\section{Minimum current of a symmetric ambipolar Schottky-barrier transistor}

\subsection{Statement of the problem}

A transistor has a few-layer black phosphorus channel between two identical metal contacts. The channel is represented by a model semiconductor with the given gap $E_{\mathrm g}=0.4$~eV at the temperature $T=200$~K. The channel width is $W=1000$~nm and the drain voltage is $V_{\mathrm D}=0.2$~V. The model rests on the following premises.

\begin{enumerate}
\item Each contact pins its Fermi level at midgap of the adjoining semiconductor.
\item The Schottky barriers are transparent. A carrier crosses the device with probability one if its energy lies in a band of the channel interior, and with probability zero if it lies in the interior gap. There is no scattering, generation or recombination in the channel.
\item The conduction and valence bands each contribute one parabolic, spin-degenerate subband. Both have the assumed effective mass $m=0.2\,m_{\mathrm e}$ across the width, where $m_{\mathrm e}$ is the free-electron mass. The channel is wide enough for the sum over transverse wave vectors to be replaced by an integral.
\item Gate control is ideal: a change of the gate voltage by $\delta V$ shifts the interior bands by $-q\,\delta V$, and the drain voltage does not shift them.
\end{enumerate}

The source is grounded, $q>0$ is the elementary charge, and electron energies are measured upward from the source Fermi level. The gate voltage $V_{\mathrm G}$ is counted from the flat-band symmetry point, at which the interior midgap level coincides with the source Fermi level. The current $I$ is positive when it enters at the drain and leaves at the source.

\begin{enumerate}
\item[(a)] Derive $I(V_{\mathrm G})$ for nondegenerate carriers, and find the position and value of its minimum.
\item[(b)] Evaluate the minimum current, and the electron and hole currents at the minimum and 20 mV to either side of it.
\item[(c)] Find the largest drain voltage at which the minimum current does not exceed $I_{\mathrm{lim}}=100$~nA.
\item[(d)] Determine the relative error that the nondegenerate approximation causes in the result of (b).
\end{enumerate}

\subsection{Solution of (a): current and minimum}

\paragraph{Energies.} The source and drain Fermi levels are $\mu_{\mathrm S}=0$ and $\mu_{\mathrm D}=-qV_{\mathrm D}$. By the definition of $V_{\mathrm G}$ and ideal gate control, the interior band edges are
\begin{equation}
E_{\mathrm c}=\frac{E_{\mathrm g}}{2}-qV_{\mathrm G},\qquad
E_{\mathrm v}=-\frac{E_{\mathrm g}}{2}-qV_{\mathrm G}.
\label{eq:edges}
\end{equation}
At the source interface the conduction-band edge lies at $E_{\mathrm g}/2$. For $0<V_{\mathrm G}<V_{\mathrm D}$ this is higher than $E_{\mathrm c}$ by $qV_{\mathrm G}$. Electrons cross this barrier by tunnelling, with probability one by premise, so $E_{\mathrm c}$ sets the lowest energy at which they contribute. At the drain interface the valence-band edge lies below $E_{\mathrm v}$ by $q(V_{\mathrm D}-V_{\mathrm G})$, which is the corresponding barrier for holes. It is transparent too, so $E_{\mathrm v}$ sets the limit for holes.

\paragraph{Electron current.} At energy $E>E_{\mathrm c}$ the transverse wave vector runs from $-k$ to $k$, with $k=\sqrt{2m(E-E_{\mathrm c})}/\hbar$. Its allowed values are spaced by $2\pi/W$, which gives $M=kW/\pi$ transverse modes. With the Fermi function $f(x)=1/(1+e^{x/k_{\mathrm B}T})$, the Landauer formula for two spin directions and unit transmission reads
\begin{equation}
I_{\mathrm n}=\frac{2q}{h}\int_{E_{\mathrm c}}^{\infty}
\frac{W\sqrt{2m(E-E_{\mathrm c})}}{\pi\hbar}
\left[f(E-\mu_{\mathrm S})-f(E-\mu_{\mathrm D})\right]\mathrm dE .
\label{eq:landauer}
\end{equation}
Nondegenerate electrons satisfy $E_{\mathrm c}-\mu_{\mathrm S}\gg k_{\mathrm B}T$, so that $f(x)\simeq e^{-x/k_{\mathrm B}T}$. The substitution $E=E_{\mathrm c}+k_{\mathrm B}T\,\varepsilon$ leaves the integral
\begin{equation}
\int_0^\infty\sqrt{\varepsilon}\,e^{-\varepsilon}\,\mathrm d\varepsilon=\frac{\sqrt\pi}{2}.
\end{equation}
All factors that do not depend on the band edge or the Fermi levels combine into
\begin{equation}
I_0=\frac{q\,k_{\mathrm B}T}{h}\;\frac{W\sqrt{2m\,k_{\mathrm B}T}}{\sqrt\pi\,\hbar}.
\label{eq:prefactor}
\end{equation}
The first fraction is a current and the second is a pure number. The electron current becomes
\begin{equation}
I_{\mathrm n}=I_0\exp\!\left(-\frac{E_{\mathrm g}/2-qV_{\mathrm G}}{k_{\mathrm B}T}\right)
\left(1-e^{-qV_{\mathrm D}/k_{\mathrm B}T}\right).
\label{eq:electron}
\end{equation}
The second term in the last bracket is the injection of electrons from the drain.

\paragraph{Hole current.} In the valence band the occupation difference can be written with the probabilities of empty states:
\begin{equation}
f(E-\mu_{\mathrm S})-f(E-\mu_{\mathrm D})
=\left[1-f(E-\mu_{\mathrm D})\right]-\left[1-f(E-\mu_{\mathrm S})\right].
\end{equation}
For $\mu_{\mathrm D}-E_{\mathrm v}\gg k_{\mathrm B}T$ each bracket reduces to $e^{-(\mu-E)/k_{\mathrm B}T}$ with its own Fermi level. The mode count is the same function of $E_{\mathrm v}-E$ as it was of $E-E_{\mathrm c}$, because the masses are equal. The prefactor is therefore again $I_0$. Since $\mu_{\mathrm D}-E_{\mathrm v}=E_{\mathrm g}/2+qV_{\mathrm G}-qV_{\mathrm D}$,
\begin{equation}
I_{\mathrm p}=I_0\exp\!\left(-\frac{E_{\mathrm g}/2+qV_{\mathrm G}-qV_{\mathrm D}}{k_{\mathrm B}T}\right)
\left(1-e^{-qV_{\mathrm D}/k_{\mathrm B}T}\right).
\label{eq:hole}
\end{equation}
Electrons travel from source to drain and holes from drain to source. Both currents are positive, and they add.

\paragraph{Minimum.} The product of the two gate-dependent exponentials does not depend on $V_{\mathrm G}$. Taking out their geometric mean gives
\begin{equation}
I=4I_0\,e^{-E_{\mathrm g}/2k_{\mathrm B}T}
\sinh\!\left(\frac{qV_{\mathrm D}}{2k_{\mathrm B}T}\right)
\cosh\!\left(\frac{q(V_{\mathrm G}-V_{\mathrm D}/2)}{k_{\mathrm B}T}\right).
\label{eq:total}
\end{equation}
The hyperbolic cosine has its single minimum, with value one, at zero argument. Hence the minimum lies at $V_{\mathrm G}=V_{\mathrm D}/2$, and
\begin{equation}
I_{\min}=4I_0\,e^{-E_{\mathrm g}/2k_{\mathrm B}T}
\sinh\!\left(\frac{qV_{\mathrm D}}{2k_{\mathrm B}T}\right)
=2I_0\exp\!\left(-\frac{E_{\mathrm g}-qV_{\mathrm D}}{2k_{\mathrm B}T}\right)
\left(1-e^{-qV_{\mathrm D}/k_{\mathrm B}T}\right).
\label{eq:min}
\end{equation}
For $k_{\mathrm B}T\ll qV_{\mathrm D}<E_{\mathrm g}$ the last bracket tends to one, and
\begin{equation}
I_{\min}\simeq2I_0\exp\!\left(-\frac{E_{\mathrm g}-qV_{\mathrm D}}{2k_{\mathrm B}T}\right).
\label{eq:minapprox}
\end{equation}
At the minimum, electrons from the source and holes from the drain face the same energy $(E_{\mathrm g}-qV_{\mathrm D})/2$. This energy must exceed $k_{\mathrm B}T$ by a sufficient margin for the carriers to be nondegenerate. The drain voltage lowers it by $qV_{\mathrm D}/2$ for each carrier type.

\subsection{Solution of (b): currents at the given drain voltage}

The thermal energy is $k_{\mathrm B}T=17.2$~meV, so $qV_{\mathrm D}/k_{\mathrm B}T=11.6$. The two factors of Eq.~\eqref{eq:prefactor} are
\begin{equation}
\frac{q\,k_{\mathrm B}T}{h}=668\ \mathrm{nA},\qquad
\frac{W\sqrt{2m\,k_{\mathrm B}T}}{\sqrt\pi\,\hbar}=170,
\end{equation}
and their product is $I_0=0.113$~mA. The energy that each carrier type faces at the minimum is
\begin{equation}
\frac{E_{\mathrm g}-qV_{\mathrm D}}{2}=100\ \mathrm{meV}=5.80\,k_{\mathrm B}T .
\end{equation}
Equation~\eqref{eq:min} then gives, at $V_{\mathrm G}=0.10$~V,
\begin{equation}
I_{\min}=685\ \mathrm{nA}.
\end{equation}
Equation~\eqref{eq:minapprox} omits the term $e^{-qV_{\mathrm D}/k_{\mathrm B}T}$ and exceeds this value by the relative amount $1/(e^{qV_{\mathrm D}/k_{\mathrm B}T}-1)=9.1 \times 10^{-6}$. Because $I_0$ contains the assumed mass, the current is a result of the model.

Equations~\eqref{eq:electron} and \eqref{eq:hole} supply the separate currents:

\begin{center}
\begin{tabular}{cccc}
\hline
$V_{\mathrm G}$ (V) & $I_{\mathrm n}$ (nA) & $I_{\mathrm p}$ (nA) & $I$ (nA)\\
\hline
0.08 & 107 & 1090 & 1200\\
0.10 & 342 & 342 & 685\\
0.12 & 1090 & 107 & 1200\\
\hline
\end{tabular}
\end{center}

The first and last rows exchange the two carrier types and have the same total. Both totals exceed the minimum by the factor $\cosh(q\,\Delta V/k_{\mathrm B}T)=1.75$, with $\Delta V=20$~mV, as Eq.~\eqref{eq:total} requires.

The current $I$ and its parts $I_{\mathrm n}$ and $I_{\mathrm p}$ from Eqs.~\eqref{eq:electron} and \eqref{eq:hole} are plotted on a logarithmic scale against the gate voltage, for $V_{\mathrm D}=0.2$~V, $T=200$~K, $E_{\mathrm g}=0.4$~eV, $W=1000$~nm and $m=0.2\,m_{\mathrm e}$. The electron and hole lines cross at $V_{\mathrm G}=V_{\mathrm D}/2$, where the total has its minimum and is twice either part. Towards lower gate voltages the total approaches the hole current, and towards higher ones the electron current.

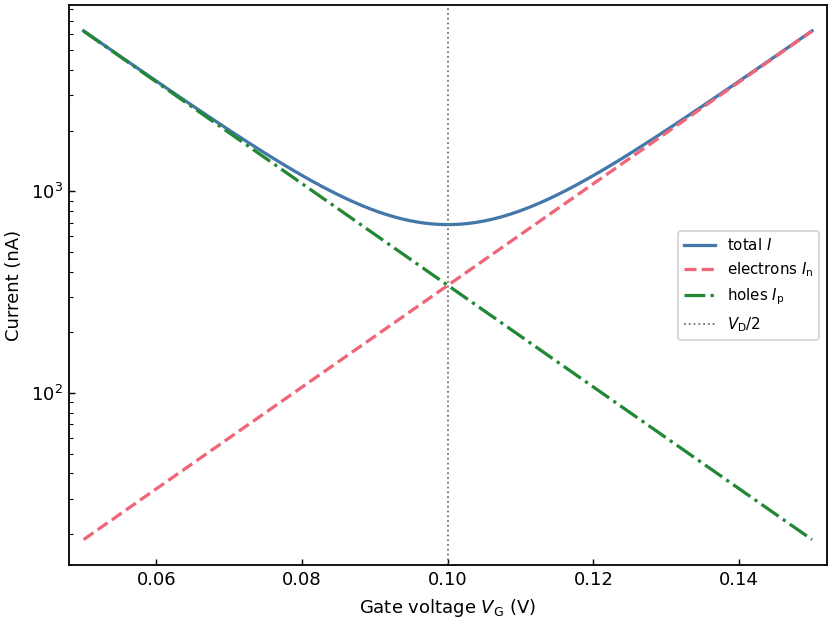

\subsection{Solution of (c): drain voltage for a given current limit}

The minimum current in Eq.~\eqref{eq:min} increases with $V_{\mathrm D}$, so the largest permitted drain voltage follows from $I_{\min}=I_{\mathrm{lim}}$:
\begin{equation}
V_{\mathrm{D,max}}=\frac{2k_{\mathrm B}T}{q}\,
\operatorname{arsinh}\!\left(\frac{I_{\mathrm{lim}}}{4I_0}\,e^{E_{\mathrm g}/2k_{\mathrm B}T}\right)
=0.134\ \mathrm V .
\label{eq:vmax}
\end{equation}
The gate voltage at this minimum is $V_{\mathrm{D,max}}/2=0.0669$~V.

The exponential form, Eq.~\eqref{eq:minapprox}, provides a check. It changes by a factor of ten when the drain voltage changes by
\begin{equation}
V_{10}=\frac{2k_{\mathrm B}T\ln 10}{q}=79.4\ \mathrm{mV}.
\end{equation}
Reducing the current from $I_{\min}=685$~nA to $100$~nA therefore requires a reduction of the drain voltage by
\begin{equation}
V_{10}\log_{10}\!\left(\frac{I_{\min}}{I_{\mathrm{lim}}}\right)=66.3\ \mathrm{mV}.
\end{equation}
The difference between the given drain voltage and the result of Eq.~\eqref{eq:vmax} is $66.3$~mV, in agreement with this estimate.

\subsection{Solution of (d): error of the nondegenerate approximation}

Let $b=(E_{\mathrm g}-qV_{\mathrm D})/2k_{\mathrm B}T$ and $v=qV_{\mathrm D}/k_{\mathrm B}T$. With the full Fermi functions in Eq.~\eqref{eq:landauer} and in its valence-band counterpart, the two carrier types still contribute equally at $V_{\mathrm G}=V_{\mathrm D}/2$. The current there is
\begin{equation}
I_{\mathrm F}=2I_0\left[\mathcal F(-b)-\mathcal F(-b-v)\right],\qquad
\mathcal F(x)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt\varepsilon\,\mathrm d\varepsilon}{1+e^{\varepsilon-x}} .
\label{eq:fermi}
\end{equation}
For $x<0$, expansion of the integrand in powers of $e^{x-\varepsilon}$ and integration term by term give
\begin{equation}
\mathcal F(x)=e^{x}-\frac{e^{2x}}{2^{3/2}}+\dots
\end{equation}
The first term reproduces Eq.~\eqref{eq:min}. The second lowers the current by the relative amount
\begin{equation}
\frac{I_{\min}-I_{\mathrm F}}{I_{\min}}\simeq\frac{e^{-b}\left(1+e^{-v}\right)}{2^{3/2}}=0.00107.
\end{equation}
Numerical integration of Eq.~\eqref{eq:fermi} gives $I_{\mathrm F}=683.8$~nA, compared with $I_{\min}=684.5$~nA from Eq.~\eqref{eq:min}. The relative difference is $0.00107$. At the given drain voltage the nondegenerate formula thus overestimates the minimum current of the model by less than one percent.